# Limited-yield product and recoverable yield

A logic die is lost to contact opens (C), metal shorts (M) or leakage (L). This page derives how their separate yields combine, and how much yield returns when one of them is eliminated.

## Conventions and result

- Yields are fractions of all die in a stated population. A die is good if it has no fault from any mechanism $i=1,\dots,n$.
- The total yield is $Y$. The limited yield $Y_i$ is the yield that remains when every mechanism except $i$ is eliminated, with $0<Y_i\le 1$.
- The gain $G_i$ is the yield after eliminating mechanism $i$ minus the yield before. It is a difference of yields, so it is also a fraction of all die. For a set $A$ of mechanisms eliminated together, the gain is $G_A$.
- The log loss of mechanism $i$ is $\lambda_i=-\ln Y_i$.

For independent mechanisms,

$$Y=\prod_{i=1}^{n}Y_i,\qquad G_i=Y\left(\frac1{Y_i}-1\right),\qquad -\ln Y=\sum_{i=1}^{n}\lambda_i .$$

Log losses add. Gains do not: if $Y_i<1$ and $Y_k<1$, eliminating both mechanisms gains more than $G_i+G_k$.

The two derivations below give "independent" its meaning in different ways.

## Derivation 1: sort the die by fault pattern

Give each die a pattern $b=(b_1,\dots,b_n)$, where $b_i=1$ if it has at least one fault of mechanism $i$ and $b_i=0$ if it has none. Take two premises:

1. The $b_i$ are mutually independent over the die population.
2. Eliminating a mechanism sets its $b_i$ to 0 on every die and leaves the other entries as they were.

By premise 2, eliminating everything except $i$ leaves the die with $b_i=0$ as the good ones. Hence $Y_i=P(b_i=0)$ and $1-Y_i=P(b_i=1)$. By premise 1, the fraction of die with pattern $b$ is

$$P(b)=\prod_{i=1}^{n}Y_i^{\,1-b_i}(1-Y_i)^{b_i}.$$

**Total yield.** Good die have the pattern with all entries 0, so $Y=\prod_i Y_i$. Taking the logarithm gives $-\ln Y=\sum_i\lambda_i$.

**One mechanism eliminated.** The die that turn from bad to good are those that failed $i$ and nothing else. Their fraction is

$$G_i=(1-Y_i)\prod_{j\ne i}Y_j=(1-Y_i)\frac{Y}{Y_i}=Y\left(\frac1{Y_i}-1\right).$$

**Two mechanisms eliminated.** Three patterns are now recovered: $i$ alone, $k$ alone, and $i$ with $k$ but nothing else. Their fractions add to

$$G_{\{i,k\}}=G_i+G_k+(1-Y_i)(1-Y_k)\prod_{j\ne i,k}Y_j .$$

The last term equals $Y(1/Y_i-1)(1/Y_k-1)$, which is positive when both limited yields are below 1. It counts die with both faults. Eliminating one mechanism leaves such a die bad because of the other, so neither separate gain contains it.

## Derivation 2: follow the clean die through a sweep

Inspect each die along the same path. Let $a$ run from 0 to 1 as the inspected fraction of the path, and look for all mechanisms at each position. Let $S(a)$ be the fraction of die in which no fault has been found up to $a$. Then $S(0)=1$ and $S(1)=Y$.

Take two premises:

1. Among die still clean at $a$, a fraction $h_i(a)\,da+o(da)$ shows a fault of mechanism $i$ in the next step $da$. The rates $h_i\ge 0$ are continuous on $[0,1]$, and the fraction showing two mechanisms in the same step is $o(da)$.
2. Eliminating a mechanism sets its rate to zero and leaves the rates of the others unchanged.

**Total yield.** The clean fraction after one more step is

$$S(a+da)=S(a)\Big[1-\sum_i h_i(a)\,da\Big]+o(da).$$

This gives the differential equation

$$\frac{dS}{da}=-S\sum_i h_i(a).$$

Dividing by $S$ and integrating from 0 to 1 gives

$$-\ln Y=\sum_i\int_0^1 h_i(a)\,da .$$

Now eliminate everything except $i$. By premise 2 the same equation holds with the single rate $h_i$, so

$$-\ln Y_i=\int_0^1h_i(a)\,da=\lambda_i .$$

Thus $-\ln Y=\sum_i\lambda_i$, and exponentiation gives $Y=\prod_iY_i$. Here the sum of log losses comes first and the product follows from it.

**One mechanism eliminated.** The term $\lambda_i$ drops out of the sum, so the yield rises from $Y$ to $Ye^{\lambda_i}$. Therefore

$$G_i=Y\left(e^{\lambda_i}-1\right)=Y\left(\frac1{Y_i}-1\right).$$

**Two mechanisms eliminated.** The yield rises to $Ye^{\lambda_i+\lambda_k}$. The excess over the separate gains is

$$G_{\{i,k\}}-G_i-G_k=Y\left(e^{\lambda_i}-1\right)\left(e^{\lambda_k}-1\right)=Y\int_0^{\lambda_i}\!\!\int_0^{\lambda_k}e^{u+v}\,dv\,du .$$

The integrand is positive, so the excess is positive when $\lambda_i$ and $\lambda_k$ are.

## What each route assumes

| | Fault patterns | Sweep |
|---|---|---|
| Meaning of independence | The $b_i$ are mutually independent | Each rate is unaffected by eliminating other mechanisms |
| Position of faults | Not used | Each fault has a position on the path |
| Coincident faults | Allowed | Two mechanisms in one step have fraction $o(da)$ |
| Number of faults per die | Not used | Not used |

Neither route assumes a Poisson distribution of faults. Several faults of the same mechanism may cluster on one die, since the first route asks whether there is any fault and the second asks where the first one lies.

In the sweep, the formula for $-\ln Y$ as a sum of integrals needs premise 1 alone. Premise 2 enters when each integral is identified with $-\ln Y_i$.

**Pooling zones can break independence in both routes.** Suppose two wafer zones hold equal numbers of die, and two mechanisms are independent within each zone. Let their limited yields be $\bar Y_1+d_1$ and $\bar Y_2+d_2$ in one zone, and $\bar Y_1-d_1$ and $\bar Y_2-d_2$ in the other. The pooled yield is

$$\tfrac12\left[(\bar Y_1+d_1)(\bar Y_2+d_2)+(\bar Y_1-d_1)(\bar Y_2-d_2)\right]=\bar Y_1\bar Y_2+d_1d_2 .$$

The product of the pooled limited yields misses the term $d_1d_2$. In the sweep, the pooled rate of mechanism 1 is an average over zones weighted by their clean die. Eliminating mechanism 2 can change those weights, and with them the pooled rate. Under these premises the result applies within each zone, and the zone yields and gains are averaged afterwards.

## Worked die

Consider a model die with assumed limited yields of 0.92 for contact opens, 0.85 for metal shorts and 0.95 for leakage. The total yield is $Y=Y_CY_MY_L=$ 0.7429.

The last column of the table answers a different question: in what fraction $F_i$ of all die is mechanism $i$ the first one found? From the sweep,

$$F_i=\int_0^1h_i(a)S(a)\,da,\qquad \sum_iF_i=1-Y .$$

For the table the rates are assumed constant along the path, $h_i=\lambda_i$. With $\Lambda=\sum_i\lambda_i$ this gives $S=e^{-\Lambda a}$ and

$$F_i=\frac{\lambda_i}{\Lambda}(1-Y).$$

| Mechanism | $Y_i$ | $\lambda_i$ | Gain $G_i$ | First found $F_i$ |
|---|---|---|---|---|
| Contact opens | 0.92 | 0.0834 | 0.0646 | 0.0721 |
| Metal shorts | 0.85 | 0.1625 | 0.1311 | 0.1406 |
| Leakage | 0.95 | 0.0513 | 0.0391 | 0.0444 |
| Sum | | 0.2972 | 0.2348 | 0.2571 |

Three readings follow.

- **The gains fall short of the total loss.** Eliminating all three mechanisms gains $1-Y=$ 0.2571, while the separate gains sum to 0.2348. The difference, 0.0223, is the fraction of die that fail two or three mechanisms.
- **The gain depends on the order of repair.** Once $k$ has been eliminated, the yield is $Y/Y_k$, so eliminating $i$ next gains $G_i/Y_k$. Repairing contact opens gains 0.0646 if done first and 0.0760 if done after metal shorts. The log loss removed is $\lambda_C$ in either order.
- **A first-found bin is not a recoverable yield.** Up to position $a$, each other mechanism has accumulated at most its full log loss $\lambda_j$. Hence

$$F_i\ge\prod_{j\ne i}Y_j\int_0^1h_i(a)\,e^{-\int_0^ah_i(s)\,ds}\,da=(1-Y_i)\prod_{j\ne i}Y_j=G_i .$$

In the worked die each bin is larger than the corresponding gain. It also holds die that would show another mechanism later in the sweep, and those die stay bad when $i$ is eliminated.

How much yield does repairing contact opens return when metal shorts are more or less severe? The plot varies $Y_M$ at fixed $Y_C=$ 0.92 and $Y_L=$ 0.95, with the rates again constant along the path. As $Y_M$ falls, the gain from repairing contact opens first shrinks in proportion and drops further below the first-found bin, while the gain after metal shorts have been eliminated stays at 0.0760.

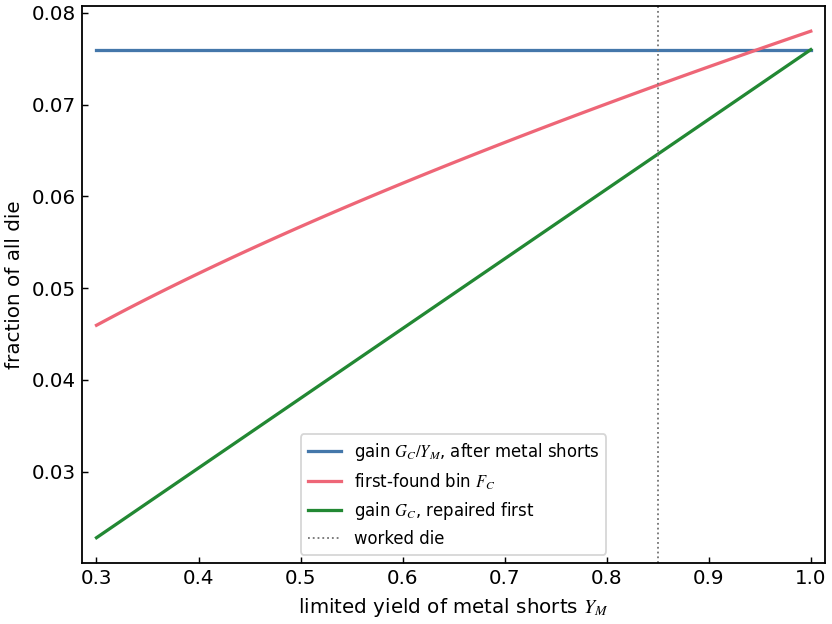

To plan a set $A$ of repairs, add the log losses first and convert to yield once:

$$G_A=Y\left[\exp\Big(\sum_{i\in A}\lambda_i\Big)-1\right].$$

For contact opens and metal shorts together this gives 0.2071, against 0.1957 from adding their separate gains.